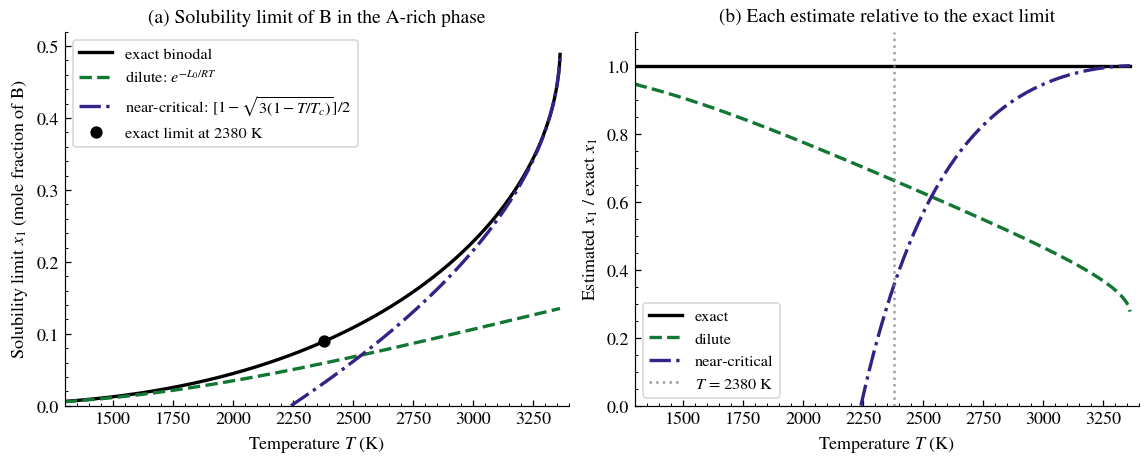

Three ways to answer one question: how much B will dissolve in the A-rich phase before a second phase appears? The alloy is a model, a regular solution with one interaction energy, $L_0 = 55.9$ kJ/mol, which makes A and B prefer their own kind. "Exact" on these plots means exact for that model.

Start on the right, in panel (b), at the cold end. The green dashed curve is the dilute estimate, $e^{-L_0/RT}$: each B atom pays the full price $L_0$, as if it were alone in A. At 1300 K it falls about 5% short, a difference you can barely make out in panel (a). For a quick number in the cold, this is the one to use.

Now follow green to the dotted line at 2380 K. The black dot in panel (a) tells you that only about 9% of the atoms are B. See how much of the answer green has already lost there.

Why so much, at 9%? The B atoms already dissolved make the phase more welcoming to the next one. The gap is symmetric, so the equilibrium condition is short:

$$\frac{x_1}{1-x_1} = e^{-L_0(1-2x_1)/RT}$$

With $x_1 = 0.09$, the price drops by 18%. That sounds modest, but it sits in an exponent. At 2380 K, $L_0/RT$ is 2.825, and 18% of that is 0.51. So the solubility gains a factor $e^{0.51} \approx 1.67$, trimmed to about 1.5 by the factor $1-x_1 = 0.91$. Take one over 1.5 and check it against the height of green on the dotted line. What matters for the dilute estimate is whether $2x_1L_0/RT$ is small, a stricter demand than small $x_1$.

Go to the hot end. The blue dash-dotted curve is built around the critical temperature $T_c$, where the two phases become identical at $x_1 = 1/2$. It captures what green cannot: in panel (a), the black curve turns steeply upward as it approaches the top, and blue turns with it. Green arrives at $T_c$ with $e^{-2}$, about 0.14, because $L_0 = 2RT_c$ in this model.

Blue has its own end, though. Find where it meets the temperature axis. The formula gives zero when $3(1-T/T_c) = 1$, that is, at $T = \tfrac{2}{3}T_c$. Multiply your reading by 1.5 and you have recovered the critical temperature from the place where its own approximation dies.

So: green when cold, blue when hot, and change over where they cross? Look at the height of that crossing in panel (b). That is the quality of your answer at the changeover, even though you have picked the better estimate at every temperature. Averaging the two won't rescue you either. Both curves lie below the black line, so any average lies below it too. Two estimates that agree with each other can share the same direction of error, and here they do.

That middle region belongs to the third option, the full equation. Its cost is that you can't isolate $x_1$ in elementary functions, so you solve for it numerically. But turn the question round. Suppose you know the composition and want the temperature at which it just dissolves:

$$T = \frac{L_0(1-2x_1)}{R\,\ln[(1-x_1)/x_1]}$$

No iteration at all. Put in 0.09 from the black dot, and you get about 2380 K, back on the dotted line.

Here is how I would choose. Allow yourself a 10% error and lay a ruler across panel (b) at 0.9. Left of where it cuts green, use the dilute formula. Right of where it cuts blue, use the near-critical one. Between the two cuts, solve the equation. Mark those two temperatures before we move on: the stretch between them is wider than either of the safe stretches drawn here.

Time and hardware: the calculation behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
